# Stationarity of the association free energy and the association pressure

## Conventions and statement

I take a pure classical fluid of $N$ molecules in a volume $V$, with number density $\rho=N/V$ and $\beta=1/k_BT$. Each molecule carries $M$ association sites, labelled $A,B=1,\dots,M$, and a site holds at most one bond. Equivalent sites keep separate labels, and $\sum_{AB}$ runs over all ordered pairs, $A=B$ included.

The association strengths $\Delta_{AB}(\rho,T)$ are volumes. I take them to be symmetric, $\Delta_{AB}=\Delta_{BA}$, and each to be either identically zero or positive and smooth. Pairs of zero strength form no bonds and are left out of sums that contain $\ln\Delta_{AB}$.

I write the Helmholtz energy as a reference part plus an association part $Nk_BT\,\phi(\rho,T)$. The association parts of the pressure and internal energy are then

$$Z_{\rm assoc}\equiv\frac{P_{\rm assoc}}{\rho k_BT}=\left(\frac{\partial\phi}{\partial\ln\rho}\right)_T,\qquad \frac{U_{\rm assoc}}{N}=\left(\frac{\partial\phi}{\partial\beta}\right)_\rho. \tag{1}$$

Wertheim's first-order perturbation theory (TPT1) gives $\phi$ through the fractions $X_A$ of sites $A$ that are not bonded,

$$\phi=\sum_A\left(\ln X_A-\frac{X_A}{2}+\frac12\right), \tag{2}$$

and these fractions obey the mass-action equations

$$\frac1{X_A}=1+\rho\sum_B\Delta_{AB}X_B. \tag{3}$$

For the cubic-plus-association (CPA) equation of state I use the strengths

$$\Delta_{AB}=g(\rho)\,b\,\kappa_{AB}\left(e^{\beta\varepsilon}-1\right),\qquad g=\frac{1}{1-cb\rho/4}. \tag{4}$$

The assumed parameters are the covolume $b$ per molecule, the dimensionless bonding volumes $\kappa_{AB}$, one bond depth $\varepsilon>0$, and the constant $c$ in the contact value $g$. I require $cb\rho<4$.

The first claim, due to Michelsen and Hendriks, is that $\phi$ is the stationary value of

$$Q(x;\rho,\beta)=\sum_A(\ln x_A-x_A+1)-\frac\rho2\sum_{AB}x_Ax_B\Delta_{AB} \tag{5}$$

over positive trial fractions $x_A$, reached at $x=X$. The second claim is that, when all nonzero strengths share their logarithmic derivatives, as in (4),

$$Z_{\rm assoc}=-\frac12\left(1+\frac{\partial\ln\Delta}{\partial\ln\rho}\right)\sum_A(1-X_A), \tag{6}$$

$$\frac{U_{\rm assoc}}{N}=-\frac12\,\frac{\partial\ln\Delta}{\partial\beta}\sum_A(1-X_A), \tag{7}$$

where $\Delta$ stands for any nonzero $\Delta_{AB}$. My first derivation takes (2) and (3) as given. My second starts from a sum over bond patterns and uses neither.

## First derivation: a potential for the mass-action equations

### Constructing Q

I write (3) as the vanishing of the residuals

$$r_A(x)=\frac1{x_A}-1-\rho\sum_B\Delta_{AB}x_B .$$

For $A\ne B$ the cross derivative is $\partial r_A/\partial x_B=-\rho\Delta_{AB}$, which is symmetric in the two labels. The region $x_A>0$ is convex, so by Poincaré's lemma the residuals are the gradient of one function.

The terms $1/x_A-1$ integrate to $\ln x_A-x_A$. The coupling integrates to the quadratic form in (5), whose factor $1/2$ compensates for $x_A$ appearing in both positions of the double sum. I fix the constant so that the function vanishes when all strengths are zero and all $x_A=1$. The result is $Q$, with $\partial Q/\partial x_A=r_A$. The stationary points of $Q$ are therefore the positive solutions of (3).

### There is one stationary point

I change to the variables $u_A=\ln x_A$. Along any nonzero direction $v$ in these variables,

$$-\frac{d^2}{d\tau^2}Q(u+\tau v)\Big|_{\tau=0}=\sum_Ax_Av_A^2+\frac\rho2\sum_{AB}\Delta_{AB}x_Ax_B(v_A+v_B)^2>0. \tag{8}$$

So $Q$ is strictly concave in $u$ and has at most one stationary point.

For existence I note that $Q\le\sum_A(\ln x_A-x_A+1)$. Each term on the right is at most zero and tends to $-\infty$ as its $x_A$ tends to zero or infinity. Hence $Q$ attains a maximum at finite positive $x$. This maximum is the unique positive solution $X$ of (3), and (3) itself gives $X_A\le1$.

By (8) the Hessian is nonsingular. The implicit function theorem then makes $X$ a smooth function of $\rho$ and $\beta$.

### The stationary value

I define $Y_{AB}=\rho\Delta_{AB}X_AX_B$. Multiplying (3) by $X_A$ gives the sum rule

$$\sum_BY_{AB}=1-X_A. \tag{9}$$

At $x=X$ the quadratic term of (5) is therefore $-\tfrac12\sum_A(1-X_A)$, and

$$Q(X)=\sum_A\left[\ln X_A+(1-X_A)-\tfrac12(1-X_A)\right]=\phi .$$

This proves the first claim.

### First derivatives

Let $\lambda$ be $\ln\rho$ or $\beta$, with the other held fixed. The chain rule gives

$$\frac{\partial\phi}{\partial\lambda}=\left(\frac{\partial Q}{\partial\lambda}\right)_x+\sum_Ar_A(X)\,\frac{\partial X_A}{\partial\lambda}.$$

Every residual vanishes at $X$, so the terms in $\partial X_A/\partial\lambda$ drop out. The explicit dependence of $Q$ on $\lambda$ sits in the products $\rho\Delta_{AB}$, which leaves

$$\frac{\partial\phi}{\partial\lambda}=-\frac12\sum_{AB}Y_{AB}\,\frac{\partial\ln(\rho\Delta_{AB})}{\partial\lambda}. \tag{10}$$

When the logarithmic derivative is the same for all bonding pairs, I take it outside the sum and apply (9). For $\lambda=\ln\rho$ it equals $1+\partial\ln\Delta/\partial\ln\rho$, and (1) gives (6). For $\lambda=\beta$ it equals $\partial\ln\Delta/\partial\beta$, and (1) gives (7).

The same step cannot be applied to (2). That expression agrees with $Q$ in value at $X$, but its slope in $X_A$ is $1/X_A-1/2$, which is positive for $X_A\le1$. All of its density dependence passes through $X$.

### Second derivatives

To see whether the cancellation survives a second differentiation, I introduce $m_A=\partial^2Q/\partial\lambda\,\partial u_A$ and $H_{AB}=-\partial^2Q/\partial u_A\partial u_B$, both at the maximum. Equations (8) and (9) give $H_{AB}=\delta_{AB}+Y_{AB}$.

Differentiating the condition $\partial Q/\partial u_A=0$ along the solution gives $H\,\partial u/\partial\lambda=m$. Differentiating $\partial\phi/\partial\lambda=(\partial Q/\partial\lambda)_x$ once more then gives

$$\frac{\partial^2\phi}{\partial\lambda^2}=\left(\frac{\partial^2Q}{\partial\lambda^2}\right)_x+m^{\mathsf T}H^{-1}m. \tag{11}$$

Since $H$ is positive definite, the last term is positive whenever $m\ne0$. The response of the fractions thus returns in second derivatives.

## Second derivation: counting bond patterns

### The partition function

I now start from a statistical model. A bond pattern is a set of pairs chosen among the $NM$ sites, with no site in two pairs. Relative to the reference fluid, each bond between a site $A$ and a site $B$ carries the weight $\Delta_{AB}/V$. This weight is independent of the other bonds and of which molecules carry the two sites. The association factor $\Omega$ of the canonical partition function is the sum of the weights of all patterns, and I define $\phi_N=-N^{-1}\ln\Omega$.

Let $n_{AB}=n_{BA}$ be the number of bonds between labels $A$ and $B$. The number of free sites with label $A$ is

$$f_A=N-2n_{AA}-\sum_{B\ne A}n_{AB}.$$

I count the patterns with given bond numbers in three steps.

1. The $N$ sites with label $A$ are divided into a free group and one group for each partner label. This can be done in $N!/[f_A!\,(2n_{AA})!\prod_{B\ne A}n_{AB}!]$ ways.
2. For each pair $A<B$, the two groups of $n_{AB}$ sites are matched in $n_{AB}!$ ways.
3. The $2n_{AA}$ sites that bond to their own label are paired in $(2n_{AA})!/(2^{n_{AA}}n_{AA}!)$ ways.

Multiplying these factors and using $\Delta_{AB}/V=\rho\Delta_{AB}/N$, I obtain

$$\Omega=\sum_{\{n\}}\prod_A\frac{N!}{f_A!\,2^{n_{AA}}}\prod_{A\le B}\frac1{n_{AB}!}\left(\frac{\rho\Delta_{AB}}{N}\right)^{n_{AB}}. \tag{12}$$

### Pressure and energy at finite N

At fixed $N$, the combinatorial factors and the range of the sum are independent of volume and temperature. I again let $\lambda$ be $\ln\rho$ or $\beta$ and differentiate (12) term by term:

$$\frac{\partial\phi_N}{\partial\lambda}=-\sum_{A\le B}\frac{\langle n_{AB}\rangle}{N}\,\frac{\partial\ln(\rho\Delta_{AB})}{\partial\lambda}. \tag{13}$$

The brackets denote the average with the terms of (12) as weights. No derivative of a bond number appears, because the bond numbers are summation indices.

With common logarithmic derivatives and the total bond number $n=\sum_{A\le B}n_{AB}$, this becomes

$$Z_{\rm assoc}=-\frac{\langle n\rangle}{N}\left(1+\frac{\partial\ln\Delta}{\partial\ln\rho}\right),\qquad U_{\rm assoc}=-\langle n\rangle\frac{\partial\ln\Delta}{\partial\beta}. \tag{14}$$

The 1 in the bracket comes from the factor $1/V$ of each bond, so each bond removes the ideal-gas pressure of one particle. The other term comes from the change of the bond weight on compression.

Each bond occupies two sites, so $2n=\sum_A(N-f_A)$ in every pattern. Equation (14) therefore already has the form of (6) and (7), with $\langle f_A\rangle/N$ in place of $X_A$. It remains to find the limit of these fractions.

### The thermodynamic limit

I set $y_{AB}=n_{AB}/N$ for $A\ne B$ and $y_{AA}=2n_{AA}/N$. Then $y_{AB}$ is the fraction of sites $A$ bonded to a site $B$, and the free fraction is $s_A=1-\sum_By_{AB}$.

I apply Stirling's formula to each factorial in (12). The factors $N!/f_A!$ contribute $2n\ln N$ to the logarithm of a term. The factors $1/n_{AB}!$ and $N^{-n_{AB}}$ contribute $-n\ln N$ each, so these parts cancel. The factor $2^{-n_{AA}}$ turns $\ln(n_{AA}/N)$ into $\ln y_{AA}$. Each term then equals $\exp[-N\Psi(y)+O(\ln N)]$, where

$$\Psi(y)=\sum_A(s_A\ln s_A-s_A+1)+\frac12\sum_{AB}y_{AB}\left(\ln\frac{y_{AB}}{\rho\Delta_{AB}}-1\right). \tag{15}$$

The sum has at most $(N+1)^{M(M+1)/2}$ terms, so its logarithm differs from that of its largest term by $O(\ln N)$. Hence $\phi_N$ tends to $\phi=\min\Psi$, the minimum being taken over symmetric $y$ with $y_{AB}\ge0$ and $s_A\ge0$.

This domain is compact and convex, and $\Psi$ is continuous and strictly convex on it, so there is one minimiser. It lies in the interior, because $t\ln t$ has slope $-\infty$ at $t=0$ and a small step inward from the boundary lowers $\Psi$.

For $A\ne B$, varying $y_{AB}$ and $y_{BA}$ together gives the slope $\ln[y_{AB}/(\rho\Delta_{AB}s_As_B)]$. For $A=B$ the slope is half of that expression. Calling the minimising values $Y_{AB}$ and $X_A$, I find

$$Y_{AB}=\rho\Delta_{AB}X_AX_B,\qquad 1-X_A=\sum_BY_{AB}. \tag{16}$$

Inserting the first relation in the second and dividing by $X_A$ gives (3). At the minimum the logarithm in the double sum of (15) is $\ln X_A+\ln X_B$, so that sum contributes $\sum_A(1-X_A)(\ln X_A-\tfrac12)$. Adding the single sum gives (2). Both TPT1 equations have now come out of the count.

Terms at any fixed distance from the minimiser have a total weight that falls exponentially with $N$. Therefore $\langle f_A\rangle/N\to X_A$ and $\langle n\rangle/N\to\tfrac12\sum_A(1-X_A)$.

The right side of (13) is bounded uniformly in $N$ on closed intervals of $\lambda$, and its limit is continuous. By dominated convergence that limit is the derivative of $\phi$. Equation (13) thus becomes (10), and (14) becomes (6) and (7).

### Recovering Q from the count

For positive $p$ and $q$ I define $D(p,q)=p\ln(p/q)-p+q$. As a function of $p$ it is strictly convex, with minimum value zero at $p=q$. For arbitrary positive $x_A$ I form

$$G=\sum_AD(s_A,x_A)+\frac12\sum_{AB}D(y_{AB},\rho\Delta_{AB}x_Ax_B)\ge0 .$$

When I expand the logarithms, the coefficient of $\ln x_A$ is $-s_A-\sum_By_{AB}=-1$. The variables $x$ and $y$ therefore separate. The terms in $y$ add up to $\Psi-M$ and those in $x$ add up to $M-Q$, so

$$\Psi(y)-Q(x)=G\ge0. \tag{17}$$

Setting $y=Y$ gives $Q(x)\le\phi$ for every positive $x$. By (16) every $D$ vanishes at $x=X$, while for $x\ne X$ at least one $D(X_A,x_A)$ is positive. So $Q$ has a strict maximum at $X$ with value $\phi$, and this interior maximum is stationary. This proves the first claim again, together with the bounds $Q(x)\le\phi\le\Psi(y)$ for any admissible trial values.

## The result in CPA

For the strengths (4), $\partial\ln g/\partial\ln\rho=g-1$ and $\partial\ln\Delta/\partial\beta=\varepsilon/(1-e^{-\beta\varepsilon})$. Equations (6) and (7) become

$$Z_{\rm assoc}=-\frac g2\sum_A(1-X_A),\qquad \frac{U_{\rm assoc}}N=-\frac{\varepsilon}{2(1-e^{-\beta\varepsilon})}\sum_A(1-X_A). \tag{18}$$

For strong bonds, $\beta\varepsilon\gg1$, the energy reduces to $-\varepsilon$ per bond:

$$\frac{U_{\rm assoc}}N\simeq-\frac\varepsilon2\sum_A(1-X_A). \tag{19}$$

The ratio of (19) to the energy in (18) is $1-e^{-\beta\varepsilon}$, so the relative error of (19) is $e^{-\beta\varepsilon}$.

### A four-site model of liquid water

I give each molecule two donor and two acceptor sites. Donor–acceptor pairs have $\kappa_{AB}=\kappa$, and like pairs do not bond. By symmetry and uniqueness all four fractions equal one value $X$, and (3) reads $1-X=2\rho\Delta X^2$. Thus

$$X=\frac2{1+\sqrt{1+8\rho\Delta}},\qquad Z_{\rm assoc}=-2g(1-X). \tag{20}$$

The reference part is the Soave–Redlich–Kwong form with attraction parameter $a$, so

$$\frac{P}{\rho k_BT}=\frac1{1-b\rho}-\frac{\beta a\rho}{1+b\rho}+Z_{\rm assoc}. \tag{21}$$

I work at $T$ = 300 K and $P$ = 0.1 MPa. The parameters are assumed round values, and the numbers below belong to this model: $b$ = 25 Å³, $\varepsilon/k_B$ = 2000 K, $\kappa$ = 0.07, $c$ = 1.9, and $a/(bk_B)$ = 1500 K at this temperature.

Equation (21) has a dense root with $\partial P/\partial\rho>0$ at $b\rho$ = 0.8086, or $\rho$ = 32.3 nm⁻³. There $g$ = 1.624, $\rho\Delta$ = 72.1 and $X$ = 0.0799. The pressure divides as follows.

| Term of (21) | Contribution to $P/\rho k_BT$ | Pressure (MPa) |
|---|---|---|
| Repulsion | 5.2239 | 699.8 |
| Attraction | -2.2354 | -299.5 |
| Association | -2.9878 | -400.3 |
| Sum | 0.0007 | 0.1 |

Inserting the closed form of $X$ in (2) and differentiating, with the change of $X$ included, gives $Z_{\rm assoc}$ = -2.9878, in agreement with (20). The density dependence of $g$ supplies the fraction $1-1/g$ = 0.384 of the association pressure.

The bounds $Q\le\phi\le\Psi$ that follow from (17) are plotted for this state, with $\rho\Delta$ = 72.1 held fixed, a common trial fraction $x_A=s_A=x$, and $y_{AB}=(1-x)/2$ for each donor–acceptor pair. The maximum of $Q$ touches the shallow minimum of $\Psi$ at $x=X$ = 0.0799, where both equal $\phi$ = -8.269. Expression (2) passes through the same point with a positive slope, which is why the change of $X$ must be included in its first derivative but drops out of that of $Q$.

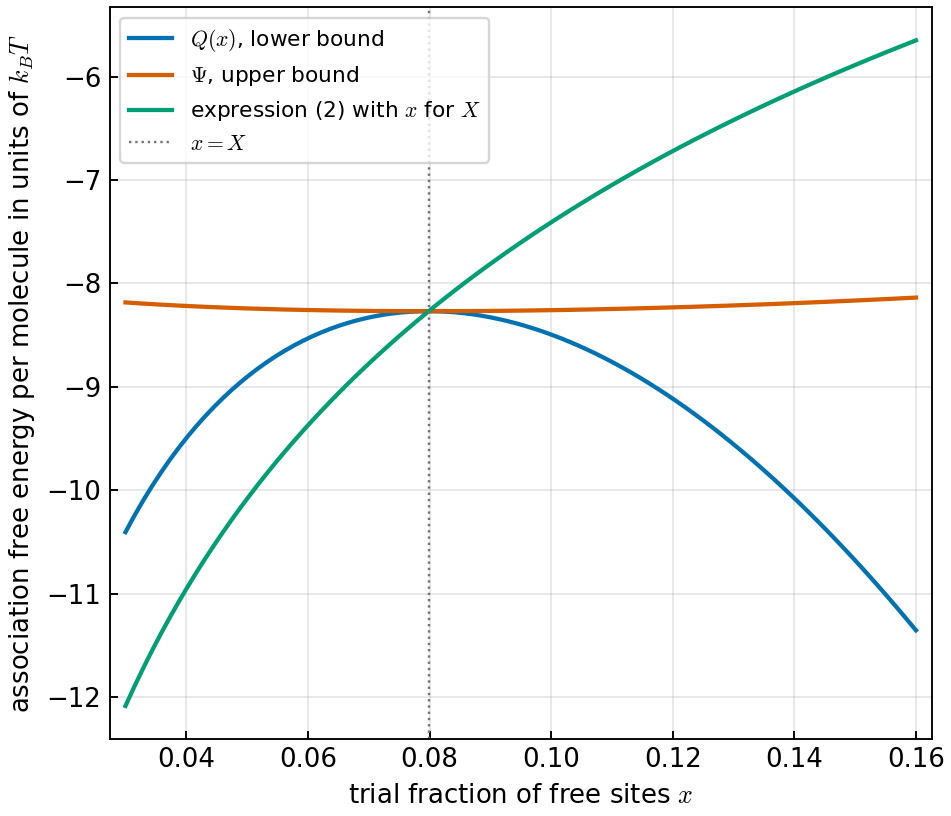

The association energy per molecule is −0.3176 eV from (18) and −0.3172 eV from (19). Their relative difference is 0.00127.

For the second derivative I use (11) with $\lambda=\ln\rho$. Here $m_A=-g(1-X)$ for every site, and this uniform vector is an eigenvector of $H$ with eigenvalue $2-X$. With $\partial g/\partial\ln\rho=g(g-1)$ I get

$$\frac{\partial Z_{\rm assoc}}{\partial\ln\rho}=-2g(2g-1)(1-X)+\frac{4g^2(1-X)^2}{2-X}. \tag{22}$$

The first term, the second derivative of $Q$ at fixed $x=X$, is −6.71. The response term is 4.65, and the sum is −2.06. Dropping the response term in (22) would overstate the magnitude of this derivative by a factor of 3.25.

### The count for the same state

With $2N$ donors and $2N$ acceptors, a pattern of $n$ bonds is a choice of $n$ sites of each kind and a matching between them. Hence

$$\Omega=\sum_{n=0}^{2N}\binom{2N}{n}^2n!\left(\frac{\rho\Delta}N\right)^n .$$

I evaluate this sum at the density found above and take $Z_{\rm assoc}$ from (14). The last row comes from (2) and (20).

| $N$ | $\phi_N$ | $\langle n\rangle/N$ | $Z_{\rm assoc}$ |
|---|---|---|---|
| 10 | -8.367 | 1.866 | -3.030 |
| 20 | -8.317 | 1.852 | -3.007 |
| 40 | -8.293 | 1.846 | -2.997 |
| $\infty$ | -8.269 | 1.840 | -2.988 |

Linear extrapolation in $1/N$ from $N=20$ and $N=40$ gives $\phi$ = -8.269 and $Z_{\rm assoc}$ = -2.987. Both agree with the last row to better than one part in a thousand.

## What each route assumes

**The first route** assumes the TPT1 free energy (2) and the mass-action equations (3), and needs no picture of the bonds behind them. Symmetry of $\Delta_{AB}$ makes the residuals a gradient. Non-negative strengths give the concavity (8), and with it a unique, smooth solution. The fractions must solve (3) at the state where the derivative is taken, since otherwise the residual terms in the chain rule remain.

**The second route** assumes the statistical model behind (12): at most one bond per site, and a weight that is a product of independent factors $\Delta_{AB}/V$. A bond therefore neither strengthens nor blocks a bond at another site, and one that closes a ring gets no special weight. The strengths depend on the overall density and temperature and are independent of the pattern. Under these premises (13) holds at every $N$, and so does (14) when all nonzero strengths share their logarithmic derivatives. Equations (2) and (3) and the stationarity of $Q$ need in addition the limit $N\to\infty$ at fixed $\rho$ and $M$.

**Both routes** assume one homogeneous component and a Helmholtz energy that is the sum of a reference part and an association part. Both arrive at (10), which allows each pair of sites its own dependence on density and temperature. Reducing (10) to (6) needs a common density derivative of $\ln\Delta_{AB}$, and reducing it to (7) needs a common temperature derivative. The pressure in (18) uses the particular $g$ of (4). The energy in (18) uses a single bond depth, with $g$, $b$, $\kappa_{AB}$ and $\varepsilon$ independent of temperature. The strong-bond form (19) adds the condition $e^{-\beta\varepsilon}\ll1$.